Lateral ink spreading in microcontact printing: comments on the moving-boundary law

The law. Mobile ink with surface density c₀ at the stamp edge diffuses, with diffusion coefficient D, over metal that a monolayer already covers. At the front the bare metal captures it at density G. The front then lies at

  s(t) = 2b √(Dt), where √π b exp(b²) erf(b) = c₀/G.

Here erf(z) = (2/√π) ∫₀ᶻ exp(−v²) dv. Densities are numbers of molecules per unit area, and b is a pure number. Each comment below stands beside one line of the derivation, quoted at its head.

[1] "Ink diffuses outward from the edge of the stamp."

The line compresses five premises.

(a) The edge is straight and lies at x = 0. All quantities depend on x and the time t. At t = 0 the metal at x > 0 is bare, so s(0) = 0.
(b) At time t the strip 0 < x < s(t) carries a bound, immobile monolayer of density G. Beyond s(t) there is no ink.
(c) On top of the bound layer moves ink of density c(x,t), with flux J = −D ∂c/∂x and constant D. None of it evaporates or binds behind the front.
(d) The stamp holds c(0,t) = c₀ for t > 0.
(e) The bare metal captures arriving ink at once, so c(s(t),t) = 0.

Two densities therefore coexist in the strip: G counts bound molecules and c counts mobile ones. Conservation of the mobile ink in the strip gives

  ∂c/∂t = D ∂²c/∂x², 0 < x < s(t).  (1)

A solution here means a pair (c, s) with these properties: s is continuous and, for t > 0, continuously differentiable with s′ > 0; 0 < c < c₀ inside the strip; and the derivatives in (1), as well as ∂c/∂x, are continuous up to the front for t > 0.

[2] "At the front, the flux equals the rate of capture."

This follows from counting molecules. Take a fixed point x₁ behind the front. The number of molecules beyond x₁, per unit length of edge, is

  N = ∫ from x₁ to s(t) of (c + G) dx.

It changes through the flux at x₁ alone, because no ink lies beyond the front and none is lost. Hence dN/dt = −D ∂c/∂x at x₁. Differentiating the integral, whose upper limit moves, and using (1) gives

  dN/dt = [c(s,t) + G] s′ + D ∂c/∂x at s − D ∂c/∂x at x₁.

Equate the two expressions. The terms at x₁ cancel, and c(s,t) = 0 by premise (e). What remains is

  G s′(t) = −D ∂c/∂x at x = s(t).  (2)

The factor on the left is G, and not G + c₀, because the mobile density vanishes where the front advances.

[3] "The solution is the following."

A formula that satisfies all conditions settles the matter if no second solution exists. The proof uses the accumulated density

  u(x,t) = ∫₀ᵗ c(x,t′) dt′, with c = 0 ahead of the front.

Let T(x) be the time at which the front reaches x, so that T′(x) = 1/s′ at that time. Behind the front the integral starts at T(x). Since c vanishes there, the first derivative has no boundary term:

  ∂u/∂x = ∫ from T(x) to t of ∂c/∂x dt′.

The second derivative has one:

  D ∂²u/∂x² = ∫ from T(x) to t of D ∂²c/∂x² dt′ − D T′(x) ∂c/∂x at (x, T(x)).

By (1) the integral equals c(x,t) − c(x,T(x)) = c(x,t). By (2) the last term, with its sign, equals G s′T′ = G. Therefore

  D ∂²u/∂x² = c + G for 0 < x < s(t).  (3)

Since ∂u/∂t = c, and since u = 0 ahead of the front, one equation holds on both sides of it:

  ∂u/∂t = D ∂²u/∂x² − G H(u), with H(u) = 1 for u > 0 and H(0) = 0.  (4)

The moving boundary has been absorbed into the step function H. Both u and ∂u/∂x go to zero at the front, because T(x) → t there. By (3) the second derivative is bounded by (c₀ + G)/D, so ∂u/∂x is bounded as well.

Now let u₁ and u₂ belong to two solutions and put w = u₁ − u₂. Both equal c₀t at x = 0, so w = 0 there. Multiply the difference of the two equations (4) by 2w and integrate over x > 0. Integration by parts leaves no boundary terms, because w = 0 at x = 0 and far out, while w and ∂w/∂x are continuous at the fronts:

  d/dt ∫ w² dx = −2D ∫ (∂w/∂x)² dx − 2G ∫ [H(u₁) − H(u₂)] (u₁ − u₂) dx.

The last integrand is never negative, since H does not decrease. So ∫ w² dx cannot grow. It starts from zero, hence w = 0 at all times. Then c = ∂u/∂t is the same for both solutions, and so is s, which bounds the region where u > 0.

[4] "Try s proportional to √t."

No trial is needed, because uniqueness forces this form. Let (c, s) be a solution and λ > 0 a number. Define

  c̃(x,t) = c(λx, λ²t), s̃(t) = s(λ²t)/λ.

In (1) both sides acquire the factor λ². In (2) both sides acquire the factor λ. The conditions c̃(0,t) = c₀, c̃(s̃,t) = 0 and s̃(0) = 0 hold unchanged. So (c̃, s̃) solves the same problem, and by comment [3] it is the same solution:

  s(λ²t) = λ s(t), c(λx, λ²t) = c(x,t).

Fix a time t₀. The first relation, taken at t₀ with λ = √(t/t₀), gives s(t) = s(t₀) √(t/t₀). This is s = 2b √(Dt) with b = s(t₀)/(2√(Dt₀)). The second, with λ = √(t₀/t), shows that c depends on x and t through x/√t. Write

  c = c₀ f(ξ), ξ = x/(2√(Dt)), 0 ≤ ξ ≤ b.

The conditions set no scale of length or time: divided by G, they contain the densities only as c/G and c₀/G, which are pure numbers, and D ties length to time. That a solution exists is shown by the construction in the next three comments.

[5] "The profile is an error function."

The chain rule gives ∂c/∂t = −c₀ ξ f′/(2t) and ∂²c/∂x² = c₀ f″/(4Dt). Equation (1) becomes

  f″ + 2ξ f′ = 0.

Hence (f′ exp(ξ²))′ = 0, so f′ is a constant times exp(−ξ²). One more integration, with f(0) = 1 and f(b) = 0, fixes both constants:

  c = c₀ [1 − erf(ξ)/erf(b)].  (5)

The denominator erf(b) is the trace of the moving boundary. It makes the density vanish at the front, at a finite distance. The profile falls steadily from c₀ to 0, as the definition of a solution requires.

[6] "The flux condition fixes b."

Differentiate (5), using ∂ξ/∂x = 1/(2√(Dt)), and set ξ = b:

  −D ∂c/∂x at s = c₀ √(D/(πt)) exp(−b²)/erf(b).

The left side of (2) is G s′ = G b √(D/t). The factor √(D/t) cancels, so the condition holds at every time if it holds at one. The rest reads

  √π b exp(b²) erf(b) = c₀/G.  (6)

The exponential stands with a positive exponent because it has moved from the flux to the other side.

[7] "This equation has one positive root."

Put q = c₀/G and g(b) = exp(b²) erf(b). Then g′ = 2b g + 2/√π and g(0) = 0. Insert the odd power series g = Σ aₙ b²ⁿ⁺¹, n = 0, 1, 2, … Comparing powers gives a₀ = 2/√π and (2n + 1) aₙ = 2aₙ₋₁. With y = 2b², equation (6) becomes

  q = Σ yⁿ⁺¹/(2n + 1)!! = y + y²/3 + y³/15 + …,  (7)

where (2n + 1)!! = 1·3·5···(2n + 1). Every term increases with y > 0. The sum starts at zero and exceeds y, so it takes each positive value q once. There is one root b > 0, and it grows with c₀/G.

The series also brackets the root. Dropping all terms after the first gives y < q. Since (2n + 1)!! ≥ (n + 1)!, the sum is less than exp(y) − 1, which gives y > ln(1 + q). As s² = 4b²Dt = 2yDt,

  2Dt ln(1 + c₀/G) < s² < 2Dt c₀/G.  (8)

The upper bound has a simple reading. A straight-line profile from c₀ to 0 carries the flux Dc₀/s. Put into (2), this gives s² = 2Dt c₀/G. The straight-line estimate thus overstates the spreading for every positive c₀/G. The reason is visible in the profile: f″ = −2ξf′ > 0, so the slope is flatter at the front than at the edge.

The straight-line estimate pulls away from the exact front position as c₀/G grows, while the lower bound in (8) stays closer to it. Plotted against c₀/G are the exact s and its two bounds, all divided by √(Dt), so that the curves hold for every D and every contact time.

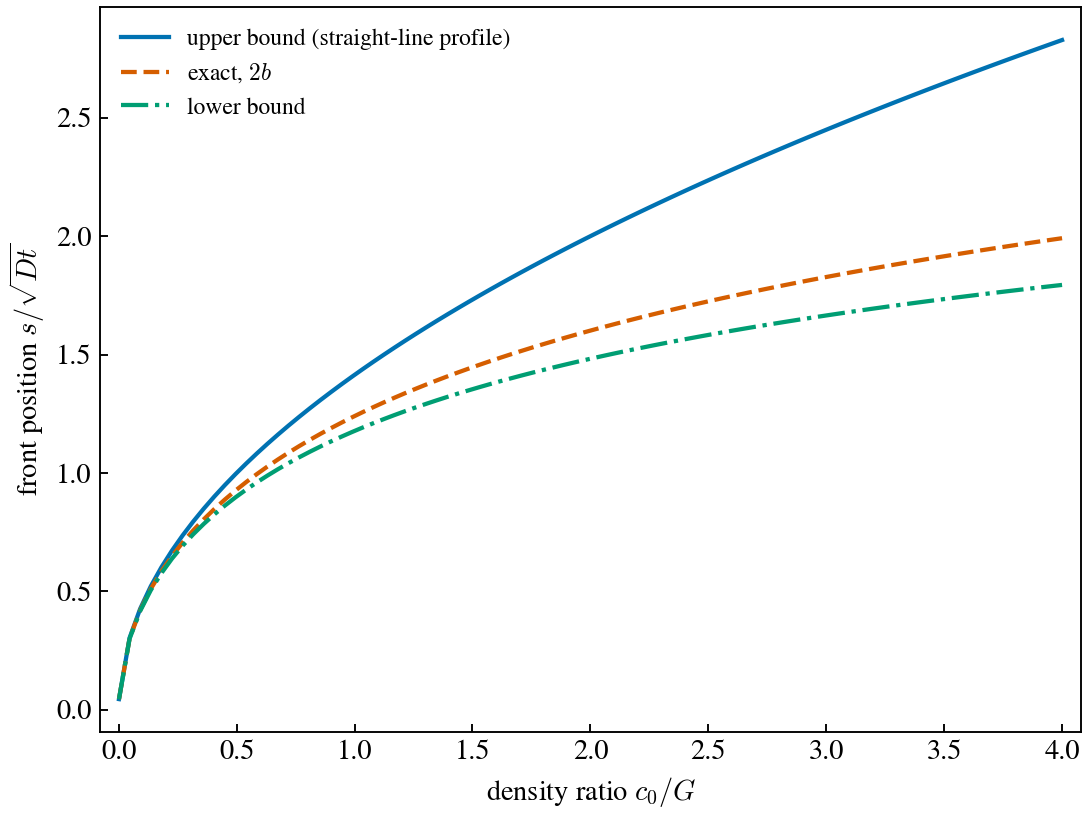

[8] "Ink is conserved."

Two balances follow.

First, integrate (5) over the strip. With ∫₀ᵇ erf(ξ) dξ = b erf(b) − [1 − exp(−b²)]/√π, the mobile ink per unit length of edge is

  2c₀ √(Dt/π) [1 − exp(−b²)]/erf(b).

The flux that enters at x = 0 is c₀ √(D/(πt))/erf(b). Its integral over time is 2c₀ √(Dt/π)/erf(b). The difference must be the bound ink G s, and by (6) it is. So of all ink that has crossed the edge, the fraction exp(−b²) is bound and the fraction 1 − exp(−b²) is still mobile. Neither fraction depends on time.

Second, multiply (3) by x and integrate from 0 to s. Two integrations by parts, with u = ∂u/∂x = 0 at the front and u = c₀t at the edge, give

  D c₀ t = G s²/2 + ∫₀ˢ x c dx.  (9)

The last term is positive, which proves the upper bound in (8) a second time.

[9] "Two edges close a gap from both sides."

Let two parallel stamp edges face each other across a gap of width W. Until the fronts meet, bare metal without ink separates them. Each front then obeys its own copy of the conditions above, and the bare width left is W − 2s(t). The gap closes when 2s = W, that is at

  t = W²/(16 b² D).  (10)

The closing time thus grows as the square of the gap width.

[10] "Insert numbers."

Take a model of eicosanethiol ink printed on a palladium film. The densities and the diffusion coefficient are assumed: G = 4 nm⁻² for the bound layer, c₀ = 0.4 nm⁻² for mobile ink at the edge, and D = 10000 nm²/s. The contact time is 10 s, and the gap between two stamp edges is W = 500 nm.

The ratio is c₀/G = 0.100. The root of (6) is b = 0.2200. The front has moved by

  s = 2b √(Dt) = 139 nm.

The bounds in (8) are 138.1 nm and 141.4 nm, and s lies between them. Of the ink that has crossed the edge, 95.3 % is bound.

Fronts from both sides leave a bare width of 222 nm. By (10) the gap would close after a contact of 32.3 s. These values belong to the model with its assumed parameters.